# Where the first in-phase assist belongs: margin comments on a coherent contact image

**Premises and conventions.** The imaging is scalar, in focus and free of aberration, with a uniform circular pupil and a thin mask. Lengths are at wafer scale; mask lengths follow on multiplication by the reduction ratio. Illumination is coherent and axial until the comment on source size. The mask has amplitude transmission 1 in a round contact of radius $a$, real $t$ in the assist, and 0 elsewhere. "In phase" means $t>0$. The setting is a dry ArF contact with $\lambda=$ 193 nm and $\mathrm{NA}=$ 0.85.

## 1. "By dimensional analysis, $r\propto\lambda/\mathrm{NA}$"

Dimensional analysis alone gives less. NA has no dimension, so it allows $r=\lambda f(\mathrm{NA})$ with any $f$. The missing step comes from the pupil. With $q$ the pupil radius divided by its edge value, the phase between an object point at distance $r$ and the image centre depends on $q$ and

$$s=\kappa r,\qquad \kappa=\frac{2\pi\,\mathrm{NA}}{\lambda}.$$

The point response is therefore a function of $s$:

$$F(s)=\int_0^1 qJ_0(sq)\,dq=\frac{J_1(s)}{s}.$$

An optimum at a pure number $s_*$ lies at $r_*=(s_*/2\pi)\,\lambda/\mathrm{NA}$. Small changes obey $dr_*/r_*=d\lambda/\lambda-d\mathrm{NA}/\mathrm{NA}$. Further lengths enter through the groups

$$\alpha=\kappa a,\qquad \delta=\kappa w/2,\qquad \beta=\kappa b,$$

for contact radius $a$, ring width $w$ and radius $b$ of a round assist patch. Here $\lambda/\mathrm{NA}=$ 227.1 nm.

## 2. "Put the assist on the side maximum"

The field at the centre, in units of the clear-mask field, is

$$E=\frac1{2\pi}\int T(\mathbf s)\,F(|\mathbf s|)\,d^2s,$$

where $T$ is the mask transmission. What is maximised depends on what stays fixed as the assist moves.

* **Fixed area.** A small patch, or a thin ring whose width shrinks as $1/r$, contributes in proportion to $F(s)$. Since $F'=-J_2(s)/s$, its optima are zeros of $J_2$.
* **Fixed width.** A thin ring has area proportional to $s$, so it contributes in proportion to $sF=J_1(s)$. Its optima are zeros of $J_1'$.

| Assist | $r\,\mathrm{NA}/\lambda$ | $r$ (nm) |
|---|---:|---:|
| opposite phase, fixed area | 0.817 | 185.6 |
| opposite phase, thin ring of fixed width | 0.849 | 192.7 |
| in phase, fixed area | 1.34 | 304.2 |
| in phase, thin ring of fixed width | 1.36 | 308.5 |

Below, $s_p$ denotes the in-phase optimum for fixed area and $s_r$ that for a thin ring of fixed width.

## 3. "The first side maximum is the best one"

This needs an argument, because there are infinitely many. The response obeys $F''+3F'/s+F=0$, hence

$$\frac{d}{ds}\left(F^2+F'^2\right)=-\frac{6F'^2}{s}\le0.$$

At an extremum the bracket equals $F^2$, so successive extrema of $|F|$ shrink. The first positive side maximum is the highest positive value outside the main lobe.

For the ring, put $Q=1-1/s^2$. Bessel's equation gives, for $s>1$,

$$\frac{d}{ds}\left(J_1^2+\frac{J_1'^2}{Q}\right)=-J_1'^2\left(\frac{2}{sQ}+\frac{2}{s^3Q^2}\right)\le0,$$

and the same conclusion follows.

## 4. "The exact radius is critical"

At $s_p$ the equation for $F$ reduces to $F''=-F$. A placement error $\Delta r$ therefore costs the fraction

$$\frac{(\kappa\,\Delta r)^2}{2}$$

of the patch contribution, to leading order. For $\Delta r=$ 10 nm this is 3.8 percent. A thin fixed-width ring set at $s_p$ instead of $s_r$ loses 0.70 percent of its contribution.

The larger limit is the sign. With $j_{1,n}$ the $n$th positive zero of $J_1$, an in-phase element helps in this side lobe for $j_{1,2}<s<j_{1,3}$, which means from 253.5 to 367.6 nm.

## 5. "The ring is thin"

A ring with unit transmission, centred at $s$, contributes

$$A=\int_{s-\delta}^{s+\delta}J_1(x)\,dx=J_0(s-\delta)-J_0(s+\delta).$$

The best centre at given width satisfies $J_1(s+\delta)=J_1(s-\delta)$.

**Narrow ring.** Expansion of this condition gives $J_1'(s)+\delta^2J_1'''(s)/6=0$. At $s_r$, where $J_1'=0$, Bessel's equation and its derivative give

$$\frac{J_1'''}{J_1''}=-\frac{s_r^2-3}{s_r(s_r^2-1)}.$$

Therefore

$$s=s_r+\frac{s_r^2-3}{6s_r(s_r^2-1)}\,\delta^2+\dots,$$

$$A=2\delta J_1(s_r)\left[1-\left(1-\frac1{s_r^2}\right)\frac{\delta^2}{6}+\dots\right].$$

The centre moves outward. For $w=$ 40 nm the full condition gives a shift of 0.21 nm.

**Wide ring.** Widening helps until the edges reach the zeros of $J_1$. The contribution then peaks at $A_{\max}=J_0(j_{1,2})-J_0(j_{1,3})=$ 0.550, with width 114.1 nm and centre 310.6 nm.

**Crossover.** The linear law $2\delta J_1(s_r)$ meets $A_{\max}$ at

$$w_c=\frac{A_{\max}}{\kappa J_1(s_r)},$$

which is 72.7 nm here.

## 6. "The patch is a point"

A uniform disc of scaled radius $\beta$ multiplies the pupil integrand by $2J_1(\beta q)/(\beta q)$. Setting the derivative with respect to $s$ to zero requires

$$\int_0^1 qJ_1(sq)J_1(\beta q)\,dq=\frac{\beta J_1(s)J_0(\beta)-sJ_0(s)J_1(\beta)}{s^2-\beta^2}=0,$$

or

$$\frac{sJ_0(s)}{J_1(s)}=\frac{\beta J_0(\beta)}{J_1(\beta)}.$$

**Small patch.** The right side is $2-\beta^2/4+\dots$. The left side equals 2 at $s_p$ and has slope $-s_p$ there. Hence

$$s=s_p+\frac{\beta^2}{4s_p}+\dots$$

For $b=$ 40 nm the full condition puts the centre at 305.6 nm.

**Large patch.** When $\beta$ reaches the first zero of $J_0$, the right side vanishes and the optimum reaches the third zero of $J_0$. In the setting this means a patch radius of 86.9 nm and a centre at 312.7 nm.

## 7. "The contact must be small and the assist weak"

Neither is needed for the radius under coherent light. The contact contributes

$$E_c=1-J_0(\alpha)=\frac{\alpha^2}{4}-\frac{\alpha^4}{64}+\dots,$$

which is positive for $\alpha>0$ and independent of the assist position. The central intensity is $(E_c+tA)^2$. It rises with $tA$ as long as $E_c+tA>0$, so maximising it means maximising $tA$. A negative $t$ selects the negative lobe of the response.

Size and strength do set the gain:

$$\frac{\Delta I}{I_c}=\frac{2tA}{E_c}+\left(\frac{tA}{E_c}\right)^2,\qquad I_c=E_c^2.$$

The linear term rules for $tA\ll2E_c$ and the quadratic term for $tA\gg2E_c$. They cross at $E_c=tA/2$, whose small-contact form is $\alpha=\sqrt{2tA}$.

Take $a=$ 50 nm, $t=$ 0.2 and the ring of width 40 nm at its best centre. The linear term is 27.1 percent and the full gain 28.9 percent. With the same ring, the crossover lies at a contact radius of 12.3 nm.

## 8. "Coherent" means small $\sigma s$, not merely small $\sigma$

Let a uniform disc source have radius $\sigma$ in units of the pupil radius, with $0<\sigma\le1$. A source point $\mathbf p$ gives a small patch at $\mathbf s$ the phase $e^{i\mathbf p\cdot\mathbf s}$ relative to a small contact. Averaging over the source multiplies their interference by

$$C(s)=\frac{2J_1(\sigma s)}{\sigma s}.$$

To first order in $t$, the central intensity changes by

$$\Delta I=\frac{t\,\alpha^2\beta^2}{4}\,F(s)\,C(s).$$

**Small source.** For $\sigma s_p\ll1$, $C=1-\sigma^2s^2/8+\dots$. Stationarity of $FC$, with $F''=-F$ at $s_p$, gives

$$s=s_p\left(1-\frac{\sigma^2}{4}+\dots\right).$$

The optimum moves inward. At $\sigma=$ 0.1 the full product peaks at 303.4 nm.

**Crossovers.** The benefit at the coherent radius $s_p$ vanishes and changes sign at $\sigma=j_{1,1}/s_p=$ 0.455. The positive window beside $j_{1,2}$ changes sides at $\sigma=j_{1,1}/j_{1,2}=$ 0.546. Below this value it lies outside $j_{1,2}$, where $F$ and $C$ are both positive. Above it, it lies inside, where both are negative.

**Full source.** At $\sigma=1$, $C=2F$ and the interference is proportional to $F^2$. By comment 3, the highest side maximum for an in-phase patch is now at 185.6 nm, the radius that coherent light assigns to the opposite phase.

Averaging over the source turns the coherent response $F$ into the product $FC$, plotted here against the patch distance for a small contact and a small patch at $\lambda=$ 193 nm and $\mathrm{NA}=$ 0.85. At the coherent optimum, 304.2 nm, the curve for $\sigma=1/2$ already lies just below zero. At 185.6 nm the coherent curve has its negative extremum, while the full-source curve has its highest side maximum.

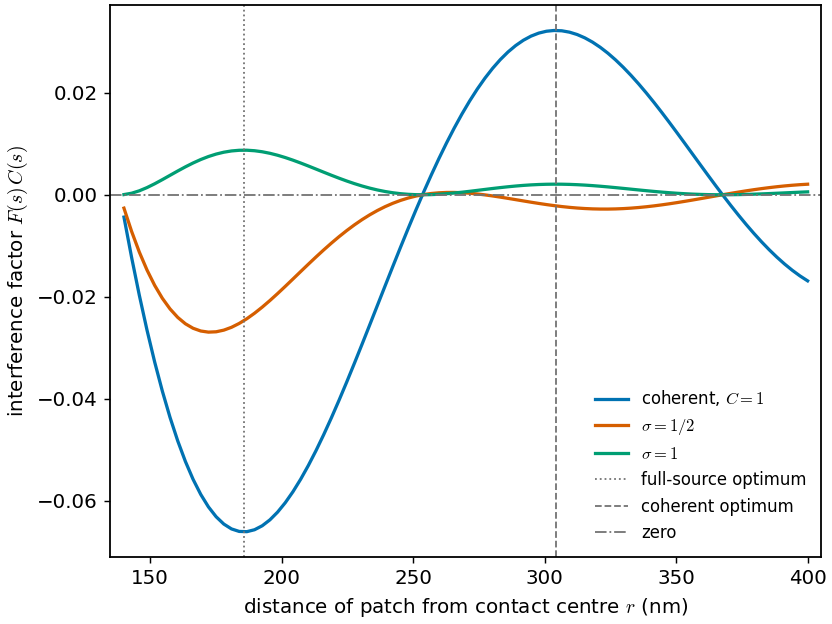

## 9. "Further rings follow the same rule"

For large $s$, the two-term Bessel expansions reduce the optimum conditions to

$$\tan\left(s-\tfrac{5\pi}{4}\right)=\frac{8s}{15}\quad\text{(fixed area)},$$

$$\tan\left(s-\tfrac{\pi}{4}\right)=\frac{8s}{7}\quad\text{(thin ring, fixed width)}.$$

With $B_m=(2m+\tfrac34)\pi$ for the $m$th positive side maximum,

$$s_p^{(m)}=B_m-\frac{15}{8B_m}+\dots,\qquad s_r^{(m)}=B_m-\frac{7}{8B_m}+\dots$$

Both families approach a spacing of $\lambda/\mathrm{NA}$, and their separation in $s$ falls as $1/B_m$. The peak contribution falls as $s^{-3/2}$ at fixed area and as $s^{-1/2}$ at fixed width. The second in-phase position delivers 0.433 of the first for a small patch and 0.757 for a thin ring of fixed width.

## 10. The limit of a dry lens

With refractive index 1 in the image space, $\mathrm{NA}=\sin\theta<1$. Within the stated model, the fixed-area in-phase radius therefore stays above $s_p\lambda/2\pi=$ 258.6 nm at this wavelength. Lowering NA increases it as $1/\mathrm{NA}$. At NA 0.85 it is 304.2 nm, and the corresponding thin ring of fixed width belongs at 308.5 nm.